\section{Hole-current limit of a recombination-enhancing buffer}

An $n$-type buffer layer occupies $0<x<w$ between a drift region at $x<0$ and a substrate at $x>w$. Holes enter at $x=0$ with current density $J_0>0$, counted positive towards the substrate. The quantity sought is the largest $J_0$ for which the excess hole density at the far interface, $x=w$, stays below a prescribed threshold $p_{\mathrm{th}}$. In this model the threshold stands for the onset of stacking-fault expansion from dislocations at that interface. The current $J_0$ is the hole part of the current density at the buffer entrance, and $q>0$ is the elementary charge.

\subsection{Premises}

\begin{enumerate}
\item The problem is one-dimensional and steady. The buffer is uniform, with equilibrium electron density $n_0$ and equilibrium hole density $p_{\mathrm e}$. The density of ionised donors is unchanged by injection.
\item The buffer is quasi-neutral, so the excess densities of electrons and holes are equal. Both are denoted by $p(x)$.
\item Injection is low: $(p_{\mathrm e}+p)/n_0\ll 1$ throughout the buffer. Leading order in this ratio is retained, while the ratio of the total current density $J$ to $J_0$ and the ratios of electron to hole transport coefficients stay bounded.
\item The net recombination rate $R(p)$ is differentiable, vanishes at $p=0$, and has slope $R'(0)=1/\tau>0$. The lifetime $\tau$ and the hole diffusivity $D>0$ are constant.
\item The substrate is represented by a constant recombination velocity $S\ge 0$, defined by $J_p(w)=qS\,p(w)$, where $J_p$ is the hole current density.
\end{enumerate}

\subsection{From drift and diffusion to one linear equation}

Let $\mu_n$ and $\mu_p$ be the electron and hole mobilities, $D_n$ the electron diffusivity, and $E$ the electric field. With $n=n_0+p$ and total hole density $P=p_{\mathrm e}+p$, the two current densities are
\begin{equation}
J_n=q\mu_n nE+qD_n\frac{dp}{dx},\qquad
J_p=q\mu_p PE-qD\frac{dp}{dx}.
\label{eq:currents}
\end{equation}
Their sum $J$ is independent of $x$ in the steady state. Solving the sum for $E$ and inserting the result in the hole drift term gives
\begin{equation}
q\mu_pPE=\frac{\mu_pP}{\mu_n n+\mu_pP}
\left[J-q(D_n-D)\frac{dp}{dx}\right].
\label{eq:drift}
\end{equation}
Because $n\ge n_0$, the prefactor obeys
\begin{equation}
\frac{\mu_pP}{\mu_n n+\mu_pP}\le\frac{\mu_p}{\mu_n}\,\frac{P}{n_0}.
\end{equation}
By premise 3, the bracket in \eqref{eq:drift} is at most of the order of $J_0$, whereas the prefactor is of first order in $P/n_0$. The drift term therefore drops out at leading order, and
\begin{equation}
J_p=-qD\frac{dp}{dx}.
\label{eq:diffusion}
\end{equation}

Steady hole continuity reads $dJ_p/dx=-qR(p)$. At the same order, premise 4 replaces $R(p)$ by $p/\tau$. Inserting \eqref{eq:diffusion} then yields
\begin{equation}
\frac{d^2p}{dx^2}=\frac{p}{L^2},\qquad L=\sqrt{D\tau}.
\label{eq:ode}
\end{equation}
The length $L$ is the hole diffusion length. The two boundary conditions are
\begin{equation}
-qD\left.\frac{dp}{dx}\right|_{x=0}=J_0,\qquad
-D\left.\frac{dp}{dx}\right|_{x=w}=S\,p(w).
\label{eq:bc}
\end{equation}

\subsection{Density profile}

Equation \eqref{eq:ode} is linear and of second order. The functions $\cosh[(w-x)/L]$ and $\sinh[(w-x)/L]$ both satisfy it and are linearly independent, so every solution has the form
\begin{equation}
p(x)=A\cosh\frac{w-x}{L}+B\sinh\frac{w-x}{L}.
\label{eq:general}
\end{equation}
At $x=w$ this gives $p(w)=A$ and $dp/dx=-B/L$. The second condition in \eqref{eq:bc} becomes $DB/L=SA$, so that
\begin{equation}
B=\sigma A,\qquad \sigma=\frac{SL}{D}.
\end{equation}
The profile is therefore fixed by its value at the far interface:
\begin{equation}
p(x)=p(w)\left[\cosh\frac{w-x}{L}+\sigma\sinh\frac{w-x}{L}\right].
\label{eq:profile}
\end{equation}

\subsection{The current limit}

Differentiating \eqref{eq:profile} changes $\cosh$ into $\sinh$ and $\sinh$ into $\cosh$, with a factor $-1/L$ from the argument. The minus sign cancels the one in \eqref{eq:diffusion}. At the entrance this gives
\begin{equation}
J_0=\frac{qD\,p(w)}{L}
\left[\sinh\frac{w}{L}+\frac{SL}{D}\cosh\frac{w}{L}\right].
\label{eq:entrance}
\end{equation}
For $w>0$ the bracket is positive. The interface density $p(w)$ is thus proportional to $J_0$ with a positive coefficient, and $p(w)<p_{\mathrm{th}}$ holds if and only if $J_0<J_{\mathrm{lim}}$, where
\begin{equation}
\boxed{\;J_{\mathrm{lim}}=\frac{qD\,p_{\mathrm{th}}}{L}
\left[\sinh\frac{w}{L}+\frac{SL}{D}\cosh\frac{w}{L}\right].\;}
\label{eq:limit}
\end{equation}

The same result follows from counting holes. Integrating the continuity equation over the buffer at $p(w)=p_{\mathrm{th}}$ gives
\begin{equation}
J_{\mathrm{lim}}=\frac{q}{\tau}\int_0^w p(x)\,dx+qS\,p_{\mathrm{th}}.
\label{eq:balance}
\end{equation}
With \eqref{eq:profile} and $\tau=L^2/D$, the integral term equals
\begin{equation}
\frac{qD\,p_{\mathrm{th}}}{L}
\left[\sinh\frac{w}{L}+\sigma\left(\cosh\frac{w}{L}-1\right)\right].
\end{equation}
Since $qD\sigma/L=qS$, the last term of \eqref{eq:balance} cancels the $-1$ and restores \eqref{eq:limit}. The limit is thus the sum of the current consumed inside the buffer and the current passed to the substrate.

\subsection{Two special substrates}

If no holes leave through the far interface, $S=0$ and
\begin{equation}
J_{\mathrm{lim}}=\frac{qD\,p_{\mathrm{th}}}{L}\sinh\frac{w}{L}.
\end{equation}

If the substrate is a semi-infinite continuation of the buffer material, the solution that vanishes far from the interface is $p(w)\,e^{-(x-w)/L}$ for $x>w$. Its current at $x=w$ is $qD\,p(w)/L$, which corresponds to $S=D/L$ and $\sigma=1$. Equation \eqref{eq:limit} then reduces to
\begin{equation}
J_{\mathrm{lim}}=\frac{qD\,p_{\mathrm{th}}}{L}\,e^{w/L}.
\end{equation}
This agrees with a single exponential profile running through both regions.

\subsection{Effect of the lifetime}

Let $D$, $S$, $w$ and $p_{\mathrm{th}}$ be fixed, and write $\kappa=1/L=1/\sqrt{D\tau}$. The limit is
\begin{equation}
\frac{J_{\mathrm{lim}}}{q\,p_{\mathrm{th}}}
=D\kappa\sinh\kappa w+S\cosh\kappa w,
\label{eq:kappa}
\end{equation}
and its derivative is
\begin{equation}
\frac{d}{d\kappa}\frac{J_{\mathrm{lim}}}{q\,p_{\mathrm{th}}}
=D\sinh\kappa w+D\kappa w\cosh\kappa w+Sw\sinh\kappa w>0.
\end{equation}
A longer lifetime means a smaller $\kappa$ and hence a lower current limit. Expanding \eqref{eq:kappa} for $\kappa w\ll1$ and using $\kappa^2=1/(D\tau)$ gives
\begin{equation}
J_{\mathrm{lim}}=q\,p_{\mathrm{th}}
\left[S+\frac{w}{\tau}+\frac{Sw^2}{2D\tau}+O(\kappa^4)\right].
\label{eq:long}
\end{equation}
The first term is the current accepted by the substrate. The second is recombination in a buffer filled uniformly to $p_{\mathrm{th}}$. The third is the additional recombination caused by the density gradient that drives holes into the substrate. As $\tau\to\infty$, the limit falls to $qS\,p_{\mathrm{th}}$, whatever the thickness.

\subsection{Entrance density and required thickness}

Define $u=w/L$ and
\begin{equation}
C=\cosh u+\sigma\sinh u,\qquad
G=\sinh u+\sigma\cosh u.
\end{equation}
At the current limit, \eqref{eq:profile} gives $p(0)=p_{\mathrm{th}}C$. The profile decreases towards the substrate, so $p(0)$ is the largest excess density in the buffer. When $p_{\mathrm e}\ll p_{\mathrm{th}}$, the low-injection premise at the limit amounts to
\begin{equation}
\frac{p_{\mathrm{th}}C}{n_0}\ll1.
\label{eq:lowinj}
\end{equation}
A threshold density far below $n_0$ does not ensure this by itself, because $C$ grows with the thickness.

The functions $C$ and $G$ also give the thickness needed for a prescribed entering current. Direct multiplication and addition show that
\begin{equation}
C^2-G^2=1-\sigma^2,\qquad C+G=(1+\sigma)e^u.
\label{eq:identities}
\end{equation}
Let $g=J_0L/(qDp_{\mathrm{th}})$. The requirement $J_0<J_{\mathrm{lim}}$ is $G>g$. Since $dG/du=C>0$, $G$ rises steadily from its value $\sigma$ at $u=0$. For $g<\sigma$, every thickness satisfies the requirement. For $g\ge\sigma$, the boundary case $G=g$ has $C=\sqrt{g^2+1-\sigma^2}$, with the positive root because $C>0$. The second identity in \eqref{eq:identities} then gives the condition
\begin{equation}
w>w_{\min}=L\ln\frac{g+\sqrt{g^2+1-\sigma^2}}{1+\sigma}.
\label{eq:thickness}
\end{equation}

\subsection{Illustration: a nitrogen-doped 4H-SiC buffer at 523 K}

The example compares a reference lifetime with a longer one in a buffer of given thickness 5 $\mu$m. The following parameters are assumed:
\begin{itemize}
\item hole mobility: 20 cm$^2$\,V$^{-1}$\,s$^{-1}$;
\item equilibrium electron density supplied by the nitrogen donors: 5 × 10¹⁸ cm$^{-3}$;
\item threshold density $p_{\mathrm{th}}$: 10¹⁶ cm$^{-3}$;
\item substrate recombination velocity: 5000 cm\,s$^{-1}$;
\item reference lifetime: 50 ns;
\item longer lifetime: 200 ns.
\end{itemize}
All parameters except the lifetime are the same in both cases. The currents and thicknesses below are therefore results of this model buffer.

For non-degenerate holes, the Einstein relation $D=\mu_pk_{\mathrm B}T/q$ gives $D=$ 0.901 cm$^2$\,s$^{-1}$. The equilibrium hole density follows from the non-degenerate relation
\begin{equation}
p_{\mathrm e}=\frac{N_cN_v}{n_0}\,e^{-E_g/(k_{\mathrm B}T)}.
\end{equation}
The compiled band gap is $E_g=$ 3.26 eV (Deguchi 2016), listed without a temperature and assumed here to apply at 523 K. With assumed effective densities of states $N_c=N_v=$ 5 × 10¹⁹ cm$^{-3}$, the result is $p_{\mathrm e}=$ 1.9 × 10⁻¹¹ cm$^{-3}$. This is less than a millionth of $p_{\mathrm{th}}$, so condition \eqref{eq:lowinj} applies.

Equations \eqref{eq:limit} and \eqref{eq:lowinj} give the following values.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & Reference lifetime & Longer lifetime\\
\hline
$L$ ($\mu$m) & 2.12 & 4.25\\
$w/L$ & 2.36 & 1.18\\
$\sigma=SL/D$ & 1.18 & 2.36\\
$J_{\mathrm{lim}}$ (A\,cm$^{-2}$) & 78.1 & 19.2\\
$p(0)/n_0$ at the limit (\%) & 2.3 & 1.0\\
\hline
\end{tabular}
\end{center}

The longer lifetime reduces the permitted entering hole current to 24.6 \% of its reference value. The substrate term $qS\,p_{\mathrm{th}}$, which is the limit for infinite lifetime, is 8.01 A\,cm$^{-2}$.

The advantage of a thicker buffer shrinks as the lifetime grows, and the curves for all three thicknesses approach the common value $qS\,p_{\mathrm{th}}$. The figure shows $J_{\mathrm{lim}}$ from \eqref{eq:limit} against $\tau$, with $D=$ 0.901 cm$^2$\,s$^{-1}$, $S=$ 5000 cm\,s$^{-1}$ and $p_{\mathrm{th}}=$ 10¹⁶ cm$^{-3}$ held fixed.

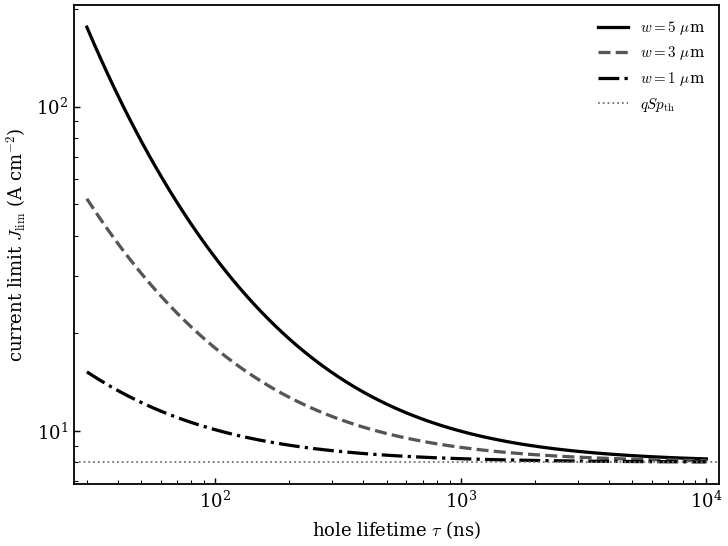

To recover the reference limit at the longer lifetime, set $J_0$ in \eqref{eq:thickness} equal to the reference $J_{\mathrm{lim}}$. This gives $g=$ 23.0 and $w_{\min}=$ 11.1 $\mu$m, compared with the original 5 $\mu$m. At that thickness and current, $p(0)/n_0$ is 4.6 \%. All three injection ratios lie below the bound of 5 \% assumed here as the criterion for low injection.